\section{Rotating-disc diagnosis of the transport-limited half reaction}

\subsection{Statement and conventions}

An electroless copper bath deposits metal at the mixed potential $E_{\mathrm{mp}}$, where the cathodic and anodic partial currents balance. If one partial reaction runs at its Levich limit and the other follows a Tafel law, the rotation rate $\omega$ of a disc electrode shifts this potential by
\begin{equation}
\frac{dE_{\mathrm{mp}}}{d\ln\omega}=
\begin{cases}
+b_a/2, & \text{metal ion at its limit},\\
-b_c/2, & \text{reductant at its limit},
\end{cases}
\label{eq:statement}
\end{equation}
and the plating rate grows as $\omega^{1/2}$ in both cases.

Potentials are those of the metal against a fixed reference electrode, and a more positive value favours oxidation. Partial current densities are positive magnitudes. The Tafel slopes $b_a$ (anodic) and $b_c$ (cathodic) are positive and refer to a change of current by a factor $e$. With slopes per decade and $\log_{10}\omega$ in place of $\ln\omega$, both sides of Eq.~(\ref{eq:statement}) gain the factor $\ln 10$, and its form is unchanged.

The model bath contains a copper complex with a ligand $\mathrm{L}^{m-}$ and glyoxylate in alkaline solution. Its two half reactions are
\begin{align}
\mathrm{CuL}^{2-m}+2e^- &\to \mathrm{Cu}+\mathrm{L}^{m-},\\
\mathrm{CHOCOO^-}+3\,\mathrm{OH^-} &\to \mathrm{C_2O_4^{2-}}+2\,\mathrm{H_2O}+2e^- .
\end{align}
Side reactions and the reverse half reactions are left out of the model. Hydroxide and ligand keep their bulk concentrations at the surface. One of the two reactants, copper complex or glyoxylate, is dilute and becomes depleted at the disc; the other also keeps its bulk concentration there.

\subsection{Transport to the disc}

The flow is laminar, migration is neglected, and the concentration $c$ of the dilute reactant depends on the distance $z$ from the disc alone. Within the diffusion layer the axial velocity is taken as its leading term, $v_z=-k\,\omega^{3/2}\nu^{-1/2}z^2$, with $k=$ 0.51023 from the von K\'arm\'an flow and $\nu$ the kinematic viscosity. The steady balance $v_z c'=Dc''$ then gives
\begin{equation}
c'(z)=c'(0)\,e^{-z^3/\ell^3},\qquad
\ell=\left(\frac{3D}{k\nu}\right)^{1/3}\left(\frac{\nu}{\omega}\right)^{1/2}.
\end{equation}
Integration from the surface to the bulk yields $c_b-c_s=c'(0)\,\delta$ with $\delta=\Gamma(4/3)\,\ell$. For two electrons per reactant, the current density is
\begin{equation}
i=i_L\left(1-\frac{c_s}{c_b}\right),\qquad
i_L=\frac{2FDc_b}{\delta}\propto\omega^{1/2}.
\label{eq:levich}
\end{equation}
This is the Levich law $i_L=2KFD^{2/3}\nu^{-1/6}\omega^{1/2}c_b$ with $K=(k/3)^{1/3}/\Gamma(4/3)=$ 0.620.

\subsection{The general statement}

Let $\sigma=+1$ if the metal ion is the dilute reactant and $\sigma=-1$ if the reductant is. The reaction under Tafel control has slope $b_p$, so $b_p=b_a$ for $\sigma=+1$ and $b_p=b_c$ for $\sigma=-1$. The two Tafel lines for bulk concentrations cross at a potential $E_\times$ and a current density $i_0$. The Tafel-controlled reaction therefore obeys
\begin{equation}
i=i_0\,e^{\sigma(E-E_\times)/b_p}.
\label{eq:partner}
\end{equation}
At the limit the balance requires $i=i_L$, hence
\begin{equation}
E_{\mathrm{mp}}=E_\times+\sigma b_p\ln\frac{i_L}{i_0}.
\label{eq:strict}
\end{equation}
Since $\ln i_L$ contains $\tfrac12\ln\omega$, Eq.~(\ref{eq:statement}) follows. The sign has a direct reading: faster supply of metal ions must be matched by faster oxidation, which needs a more positive potential; faster supply of reductant must be matched by faster reduction, which needs a more negative one.

\subsection{A minimal model in closed form}

Let the depleted reaction be of first order in its reactant, and let both Tafel slopes equal $b$. With $y=\sigma(E_{\mathrm{mp}}-E_\times)/b$ and $\lambda=i_0/i_L$, Eqs.~(\ref{eq:levich}) and (\ref{eq:partner}) turn the current balance into
\begin{equation}
e^{y}=e^{-y}\left(1-\lambda e^{y}\right).
\end{equation}
Multiplication by $e^{y}$ gives a quadratic equation for $e^{y}$. Division by $e^y$ of that quadratic gives the equivalent form $2\sinh y=-\lambda$. Therefore
\begin{equation}
E_{\mathrm{mp}}=E_\times-\sigma b\,u,\qquad
i=i_0e^{-u},\qquad
u=\operatorname{arsinh}\frac{\lambda}{2}.
\label{eq:closed}
\end{equation}
Because $\lambda\propto\omega^{-1/2}$, differentiation gives
\begin{equation}
\frac{dE_{\mathrm{mp}}}{d\ln\omega}=\sigma\,\frac b2\tanh u,
\qquad
\frac{d\ln i}{d\ln\omega}=\frac12\tanh u,
\qquad
\tanh u=\frac{\lambda}{\sqrt{\lambda^2+4}} .
\label{eq:slopes}
\end{equation}
For $\lambda\to\infty$ the factor $\tanh u$ tends to 1, and both parts of the general statement are recovered. For $\lambda\to0$ both derivatives vanish, as they must when neither reaction is limited by transport.

The current in Eq.~(\ref{eq:closed}) does not contain $\sigma$. Two baths with equal $i_0$ and $i_L$, one short of copper and the other short of glyoxylate, thus plate at the same rate at every rotation rate. The rate reveals that transport matters; the sign of the potential shift reveals which reactant is short.

\subsection{Numbers for a hot glyoxylate bath}

The model bath is at 343 K. Both reactions have an assumed transfer coefficient $\alpha=$ 0.5, so $b=RT/(\alpha F)=$ 59.1 mV. The dilute reactant has $c_b=$ 5 mol\,m$^{-3}$. Further assumed values are $D=$ 0.001 mm$^2$\,s$^{-1}$, $\nu=$ 0.5 mm$^2$\,s$^{-1}$ and $i_0=$ 50 mA\,cm$^{-2}$. They apply to either choice of the dilute reactant. Table~\ref{tab:disc} follows from Eqs.~(\ref{eq:levich}), (\ref{eq:closed}) and (\ref{eq:slopes}).

\begin{table}[ht]
\centering
\caption{Model results for metal-ion limitation. For reductant limitation the potential column changes sign and the other columns stay the same. Units: $\omega$ in rad\,s$^{-1}$, current densities in mA\,cm$^{-2}$, potentials in mV.}
\label{tab:disc}
\begin{tabular}{ccccccc}
\hline
$\omega$ & $i_L$ & $\lambda$ & $i$ & $i/i_L$ & $E_{\mathrm{mp}}-E_\times$ & $\tanh u$\\
\hline
50 & 4.75 & 10.5 & 4.71 & 0.991 & -139.7 & 0.982\\
100 & 6.72 & 7.44 & 6.60 & 0.983 & -119.7 & 0.966\\
200 & 9.50 & 5.26 & 9.18 & 0.966 & -100.2 & 0.935\\
\hline
\end{tabular}
\end{table}

From the first row to the last, the mixed potential moves by 39.5 mV in the positive direction if copper is short, and by the same amount in the negative direction if glyoxylate is short. Equation~(\ref{eq:strict}) gives a magnitude of 41.0 mV. The plating current grows by a factor of 1.95, against 2 from the $\omega^{1/2}$ law. At the lowest speed the copper deposition rate $i/(2F)$ is 0.244 mmol\,m$^{-2}$\,s$^{-1}$.

$E_{\mathrm{mp}}-E_\times$ is plotted against the rotation rate for both choices of the dilute reactant, from Eq.~(\ref{eq:closed}) and from the limiting form, Eq.~(\ref{eq:strict}), with $T=$ 343 K, $\alpha=$ 0.5, $c_b=$ 5 mol\,m$^{-3}$, $D=$ 0.001 mm$^2$\,s$^{-1}$, $\nu=$ 0.5 mm$^2$\,s$^{-1}$ and $i_0=$ 50 mA\,cm$^{-2}$ held fixed. The potential rises with $\omega$ if copper is short and falls, as the mirror image, if glyoxylate is short. At low speed the full curves follow the straight lines of the transport limit; at high speed they bend away from them and become flatter.

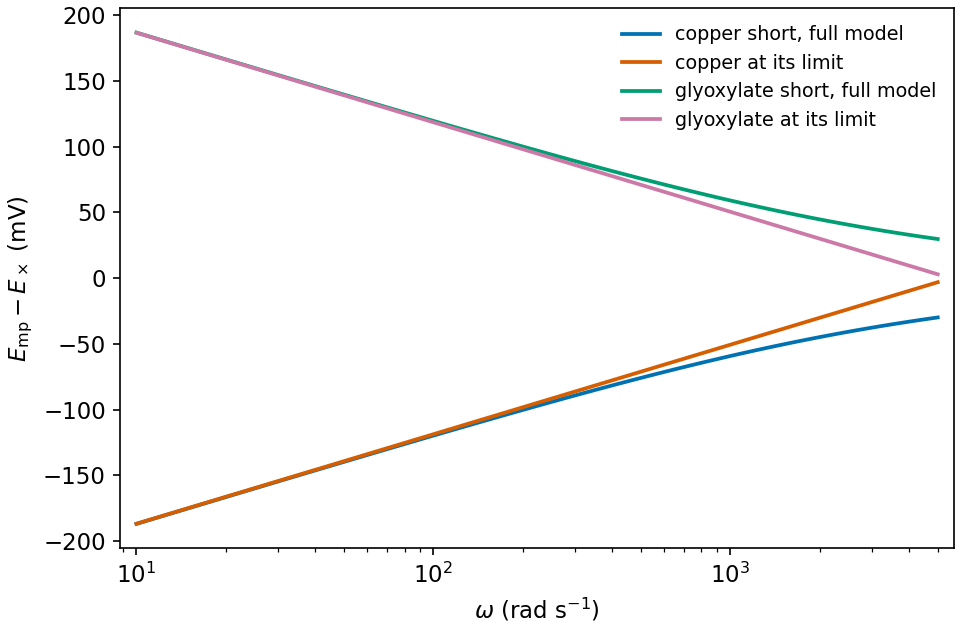

\subsection{Comparison for unequal Tafel slopes}

Let the depleted reaction have slope $b_l$, and set $r=b_p/b_l$ and $y=\sigma(E_{\mathrm{mp}}-E_\times)/b_p$. The balance $e^{y}=e^{-ry}(1-\lambda e^{y})$ can be solved for $\lambda$:
\begin{equation}
\lambda=e^{-y}-e^{ry},\qquad
\theta\equiv\frac{i}{i_L}=\lambda e^{y}=1-e^{(1+r)y}.
\end{equation}
Since $\ln\omega$ equals $-2\ln\lambda$ plus a constant, $dy/d\ln\omega=-\lambda/(2\,d\lambda/dy)$, which gives
\begin{equation}
\frac{dE_{\mathrm{mp}}}{d\ln\omega}=\sigma\,\frac{b_p}{2}\,\rho,
\qquad
\frac{d\ln i}{d\ln\omega}=\frac{\rho}{2},
\qquad
\rho=\frac{\theta}{1+r(1-\theta)} .
\label{eq:rho}
\end{equation}
For $r=1$ this is the minimal model, with $\rho=\theta/(2-\theta)=\tanh u$. For any fixed $r$, $\rho\to1$ as $\theta\to1$: the slope of the depleted reaction drops out, and Eq.~(\ref{eq:statement}) retains the slope of its partner. Inverting Eq.~(\ref{eq:rho}),
\begin{equation}
\theta=\frac{(1+r)\rho}{1+r\rho},
\end{equation}
so within this model a measured potential shift, combined with the two Tafel slopes, gives both the identity of the depleted reactant and the fraction of its limiting current at which the bath operates.